# Binding needed to keep the precursor off the step edge

Hi Tendai,

You asked how much more strongly the inhibitor must bind to leave your 0.40 nm precursor room on only $10^{-4}$ of the step edge. My answer is about 0.13 eV, at the same temperature and pressure.

It comes from a simple model: inhibitors are hard rods of length $s = 0.70$ nm on a smooth line, landing and leaving in equilibrium with their vapour. The adsorption strength $K$ is a pure number that grows in proportion to vapour pressure and to $e^{E/k_BT}$, with $E$ the binding energy. The room $R$ is the fraction of the line where a segment of length $d$ could start at a given moment without overlapping a rod. The black dots mark our case, with rough typical inputs: $E = 1.40$ eV, 450 K and 0.10 Torr.

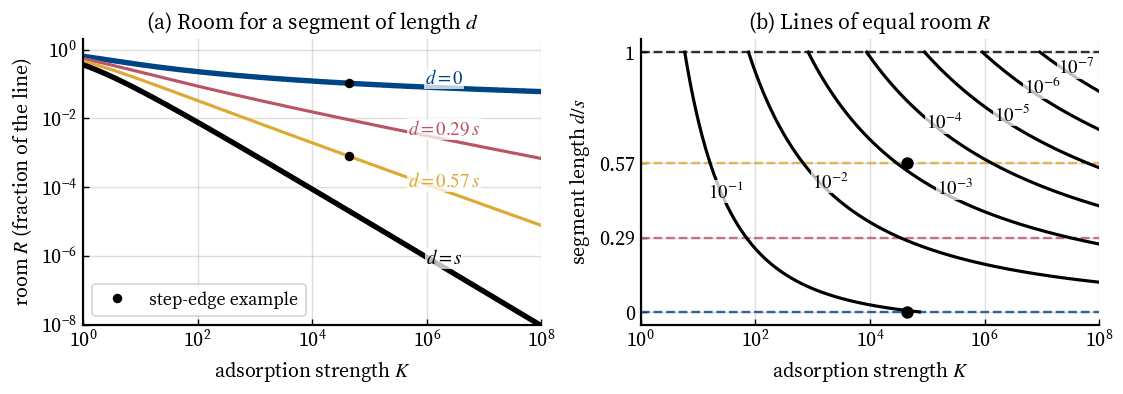

**Start with the blue curve in (a).** A segment of zero length fits on any bare spot, so this curve is simply the uncovered fraction of the edge. Read it at the upper dot: a good deal of the edge is bare, and the curve is so flat that stronger binding barely helps.

**Now drop to the lower dot.** This is the same edge at the same $K$, but seen by your precursor, with $d = 0.57\,s$. The bare length is broken into random gaps averaging only 0.082 nm, and long gaps are exponentially rare. Needing 0.40 nm in one piece therefore costs a factor $e^{-0.40/0.082} \approx 0.008$. Multiply the height of the upper dot by that and you land on the lower one.

**Then compare the slopes.** The black curve is the room for another inhibitor. In equilibrium, landings must balance departures, so $K$ times this room equals the covered fraction. That fraction can't exceed 1, so once the edge is mostly covered the black curve has to fall by nearly one decade per decade of $K$. The shorter segments fall less steeply, and at large $K$ the slope approaches $d/s$. Between $10^4$ and $10^8$ the yellow curve loses about 0.6 decades per decade, close to its 0.57. So the longer the precursor, the more you gain from each bit of extra binding.

**Panel (b) gives the number.** Each black curve joins points of equal room. Your dot on the yellow dashed line sits just past the $10^{-3}$ curve. Move right along the dashed line until you meet $10^{-4}$, and count the decades of $K$ you crossed. At 450 K each decade costs $k_BT\ln 10 = 0.089$ eV of binding, which gives the 0.13 eV.

The same panel offers a second route. Go straight up from the dot instead, keeping the inhibitor as it is, and you meet the $10^{-4}$ curve at $d \approx 0.8\,s$. A precursor of about 0.56 nm would thus do the same job as the stronger inhibitor.

Two things to keep in mind when you use this:

- **Don't rank inhibitors by coverage alone.** Over the stretch of $K$ you just crossed, the blue curve hardly moves, while the room for your precursor drops almost eightfold. A coverage measurement could easily miss the improvement.
- **$R$ is a snapshot, not a selectivity.** Gaps open and close, so a precursor that keeps trying can still get in. Real step edges also have atomic wells, which can shift the bare fraction either way. I'd trust the 0.13 eV as a guide for choosing candidates, not as a specification.

If you have a candidate with 0.1 to 0.2 eV more binding, I'd test that one first. If a bulkier precursor is easier to get, it's an equally good bet in this model.

Best,
Ingrid